# Asymmetric-top partition function with first quantum correction: a model of SO₂ at 150 K

## Problem

A rigid model of SO₂ has a central atom of mass $m_\mathrm S$ = 32 amu and two end atoms of mass $m_\mathrm O$ = 16 amu. Its bond length $r$ = 1.4 Å and bond angle $\varphi$ = 120° are assumed parameters, so the numerical results belong to the model. The nuclei are taken to be spinless, and the electronic and vibrational state to be nondegenerate and totally symmetric.

(a) Derive the high-temperature rotational partition function of a rigid asymmetric top through its first quantum correction.

(b) Reduce the correction for spherical, prolate symmetric and planar tops.

(c) Evaluate the partition function of the model at $T$ = 150 K, and the contribution of the correction to the molar free energy.

(d) Test the formula against a sum over levels at 5 K and 10 K.

## Result

Let $A=\hbar^2/2I_a$, $B=\hbar^2/2I_b$ and $C=\hbar^2/2I_c$ be the rotational constants as energies, with principal moments $I_a\le I_b\le I_c$. Let $\beta=1/k_\mathrm BT$, and let $\sigma$ count the rotations, identity included, that carry the molecule into itself. With the energy zero at the level $J=0$,

$$q=q_0\left[1+\delta+O(\beta^2)\right],\qquad q_0=\frac{\sqrt\pi}{\sigma}\sqrt{\frac{(k_\mathrm BT)^3}{ABC}},\tag{1}$$

$$\delta=\frac{1}{12k_\mathrm BT}\left[2(A+B+C)-\frac{AB}{C}-\frac{BC}{A}-\frac{CA}{B}\right].\tag{2}$$

This is an asymptotic expansion for $\beta\to0$ at fixed positive $A$, $B$, $C$. For a planar molecule $\delta=C/3k_\mathrm BT$. The model at 150 K has $q_0$ = 1939.1, $\delta$ = 9.82 × 10⁻⁴ and $q$ = 1941.0.

## Solution

### (a) Derivation

**The partition function as a trace.** With angular momentum in units of $\hbar$,

$$H=AJ_a^2+BJ_b^2+CJ_c^2 .$$

The body-fixed components obey $[J_a,J_b]=-iJ_c$. Reversing the sign of all three leaves $H$ unchanged and gives $[J_a,J_b]=iJ_c$ and its cyclic permutations, the convention used here. Each $J=0,1,2,\dots$ contributes a block of dimension $2{J}+1$, and each eigenvalue of that block has a further spatial degeneracy $2{J}+1$.

Introduce the rotation operator $U=e^{i\boldsymbol\theta\cdot\mathbf J}$, with $\theta=|\boldsymbol\theta|\le\pi$, and the function

$$G(\boldsymbol\theta,\beta)=\sum_J(2{J}+1)\,\mathrm{Tr}_J\!\left(e^{-\beta H}U\right),$$

where $\mathrm{Tr}_J$ is the trace over one block. The symmetry rotations $\boldsymbol\theta_s$ permute identical spinless nuclei, so the allowed states are invariant under them. The projector on these states is the mean of the $\sigma$ operators $U(\boldsymbol\theta_s)$, and therefore

$$q=\frac1\sigma\sum_sG(\boldsymbol\theta_s,\beta).\tag{3}$$

By the completeness of the characters, $G$ at $\beta=0$ is the delta function of the rotation group. The normalised invariant measure is $(1-\cos\theta)\,d^3\theta/4\pi^2\theta^2$, which tends to $d^3\theta/8\pi^2$ at the origin. Hence $G(\boldsymbol\theta,0)=8\pi^2\delta^3(\boldsymbol\theta)$.

**A diffusion equation.** The formula for the derivative of an exponential expresses multiplication by $J_a$ as a differential operator. It involves the series $x/(e^x-1)=1-x/2+x^2/12+O(x^4)$, where $x$ stands for commutation with $i\boldsymbol\theta\cdot\mathbf J$, and gives

$$iJ_aU=L_a^-U,\qquad iUJ_a=L_a^+U,\qquad L_a^\pm=\partial_a\pm\tfrac12M_a+\tfrac1{12}N_a+\dots$$

Here $\partial_a=\partial/\partial\theta_a$,

$$M_a=\theta_b\partial_c-\theta_c\partial_b,\qquad N_a=\theta_a(\theta_b\partial_b+\theta_c\partial_c)-(\theta_b^2+\theta_c^2)\partial_a ,$$

and the other components follow cyclically.

Differentiating $G$ with respect to $\beta$ inserts $-H$ in the trace. Since $H$ commutes with $e^{-\beta H}$, it may stand on either side of $U$. In the mean of the two forms the terms linear in $M_a$ cancel:

$$\frac{\partial G}{\partial\beta}=(D_0+D_2+\dots)\,G,\qquad D_0=\sum_\mathrm{cyc}A\,\partial_a^2,$$

$$D_2=\sum_\mathrm{cyc}A\left[\tfrac14M_a^2+\tfrac1{12}(\partial_aN_a+N_a\partial_a)\right].$$

The sums run over simultaneous cyclic permutations of $(a,b,c)$ and $(A,B,C)$.

Thus $G$ is a diffusion kernel on the compact rotation group, with $\beta$ as the time. By the Gaussian bound on such kernels, $G$ at a fixed rotation other than the identity vanishes faster than any power of $\beta$. The power series of (3) is therefore that of $G(0,\beta)/\sigma$, and integrals over $\boldsymbol\theta$ may be extended to all space.

**Leading term.** With $D_0$ alone the solution is $G=8\pi^2g_\beta$, where

$$g_\beta(\boldsymbol\theta)=\frac{1}{\sqrt{(4\pi\beta)^3ABC}}\exp\left[-\frac1{4\beta}\left(\frac{\theta_a^2}{A}+\frac{\theta_b^2}{B}+\frac{\theta_c^2}{C}\right)\right].$$

Then $8\pi^2g_\beta(0)/\sigma=q_0$. The width of this Gaussian scales as $\beta^{1/2}$. Relative to $D_0$, the operator $D_2$ has two more powers of $\theta$ and is of order $\beta$. The omitted terms have at least four more and are of order $\beta^2$.

**First correction.** First-order perturbation theory in $D_2$, with $\tau=\lambda\beta$ as the intermediate time, gives

$$\delta=\beta\int_0^1\langle D_2\rangle\,d\lambda,\qquad\langle X\rangle=\frac1{g_\beta(0)}\int g_{\beta-\tau}\,X\,g_\tau\,d^3\theta .$$

The weight $g_{\beta-\tau}\,g_\tau/g_\beta(0)$ is a normalised Gaussian with independent components. The variance of $\theta_a$ is $2\beta A\lambda(1-\lambda)$, and likewise for the other two. The derivatives needed are $\partial_ag_\tau=-\theta_ag_\tau/(2\tau A)$ and

$$M_ag_\tau=\frac{\theta_b\theta_c}{2\tau}\left(\frac1B-\frac1C\right)g_\tau,$$

$$N_ag_\tau=\frac{\theta_a}{2\tau}\left[\theta_b^2\left(\frac1A-\frac1B\right)+\theta_c^2\left(\frac1A-\frac1C\right)\right]g_\tau .$$

Moving one factor $M_a$ onto $g_{\beta-\tau}$ by parts and inserting the variances yields

$$\langle M_a^2\rangle=-\lambda(1-\lambda)\frac{(B-C)^2}{BC}.$$

For the second term, write $\partial_aN_a+N_a\partial_a=2\partial_aN_a-\theta_b\partial_b-\theta_c\partial_c$ and move the leading $\partial_a$ by parts:

$$\langle\partial_aN_a+N_a\partial_a\rangle=-2\lambda(1-\lambda)\left(2-\frac{B+C}{A}\right)+2(1-\lambda).$$

The integrals of $\lambda(1-\lambda)$ and $2(1-\lambda)$ are $1/6$ and $1$, so

$$\delta=\frac{\beta}{12}\sum_\mathrm{cyc}\left[-\frac{A(B-C)^2}{2BC}-\frac{(A-B)+(A-C)}{3}+A\right].$$

Put $S=A+B+C$ and $P=AB/C+BC/A+CA/B$. The three terms in the bracket sum to $S-P$, zero and $S$ respectively. Hence $\delta=\beta(2S-P)/12$, which is (2).

### (b) Special cases

For a spherical top, $S=P=3B$ and $\delta=B/4k_\mathrm BT$.

For a prolate symmetric top, $B=C$ gives $S=A+2B$ and $P=2{A}+B^2/A$, so

$$\delta=\frac{4B-B^2/A}{12k_\mathrm BT}.$$

For a planar rigid body, $I_c=I_a+I_b$, or $C=AB/(A+B)$. Then $AB/C=A+B$ and $BC/A+CA/B=A+B-2C$. It follows that $2S-P=4C$ and

$$\delta=\frac{C}{3k_\mathrm BT}.\tag{4}$$

### (c) The model at 150 K

The bisector of the bond angle is a twofold axis, so $\sigma$ = 2. The moments about the centre of mass are listed below, with each rotational constant divided by $hc$ to give a wavenumber.

| Axis | Moment of inertia | Value (kg m²) | Constant (cm⁻¹) |
|---|---|---|---|
| $a$, in plane, normal to the bisector | $\dfrac{2m_\mathrm Om_\mathrm S}{m_\mathrm S+2m_\mathrm O}r^2\cos^2(\varphi/2)$ | 1.302 × 10⁻⁴⁶ | 2.1502 |
| $b$, the bisector | $2m_\mathrm Or^2\sin^2(\varphi/2)$ | 7.811 × 10⁻⁴⁶ | 0.35837 |
| $c$, normal to the plane | $I_a+I_b$ | 9.113 × 10⁻⁴⁶ | 0.30717 |

The thermal energy is $k_\mathrm BT/hc$ = 104.26 cm⁻¹. The factors $hc$ and the units cancel in (1) and (4):

$$q_0=\frac{\sqrt\pi}{2}\sqrt{\frac{(104.26\ \mathrm{cm^{-1}})^3}{0.23670\ \mathrm{cm^{-3}}}}=1939.1,$$

$$\delta=\frac{0.30717\ \mathrm{cm^{-1}}}{3\times104.26\ \mathrm{cm^{-1}}}=0.0982\,\%.$$

The correction adds 1.9 to the classical value, giving $q$ = **1941.0**.

The molar rotational free energy is $-N_\mathrm Ak_\mathrm BT\ln q$. To first order the correction changes it by $-N_\mathrm Ak_\mathrm BT\,\delta=-N_\mathrm AC/3$ = −1.22 J/mol, independent of temperature.

### (d) Comparison with the level sum

Quantise along $b$, with projection $K$. The twofold rotation multiplies $|J,K\rangle$ by $(-1)^K$, so the allowed states have even $K$. With $X_J=J(J+1)$, the ladder operators give the nonzero matrix elements

$$\langle K|H|K\rangle=\tfrac12(A+C)(X_J-K^2)+BK^2,$$

$$\langle K\pm1|H|K\mp1\rangle=\tfrac14(A-C)\sqrt{[X_J-K(K-1)][X_J-K(K+1)]}.$$

Diagonalising the even-$K$ blocks for $J$ up to 20 and summing $(2{J}+1)e^{-\beta E}$ over their eigenvalues $E$ gives $q_\mathrm{sum}$. This sum contains no factor $1/\sigma$, because the forbidden states are already excluded.

| $T$ (K) | $q_0$ | $q_0(1+\delta)$ | $q_\mathrm{sum}$ | Residual $q_\mathrm{sum}/q_0-1-\delta$ |
|---|---|---|---|---|
| 5 | 11.801 | 12.149 | 12.157 | 7.57 × 10⁻⁴ |
| 10 | 33.378 | 33.870 | 33.876 | 1.92 × 10⁻⁴ |

Doubling the temperature divides the residual by 3.9, in agreement with the factor 4 of a leading remainder proportional to $\beta^2$ in (1).

The plot below shows the correction (4) for the model against temperature on logarithmic axes, with the level-sum values of $q_\mathrm{sum}/q_0-1$ at 5 K and 10 K lying close to it. The two residuals lie far lower and follow a line proportional to $\beta^2$, drawn through the one at 10 K. Extended to 150 K, this line estimates a remainder of 8.5 × 10⁻⁷, against $\delta$ = 9.82 × 10⁻⁴.

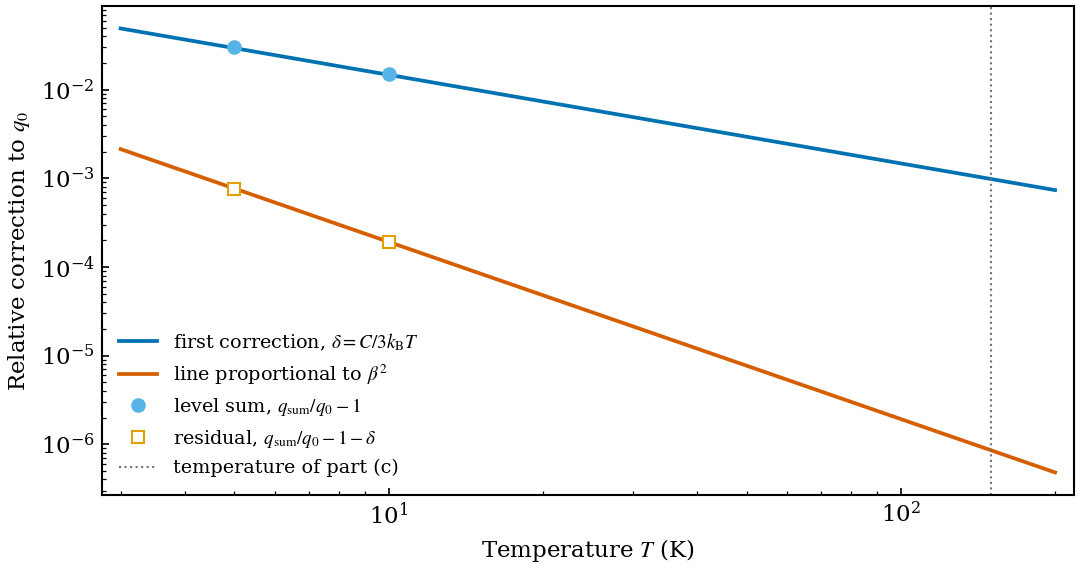

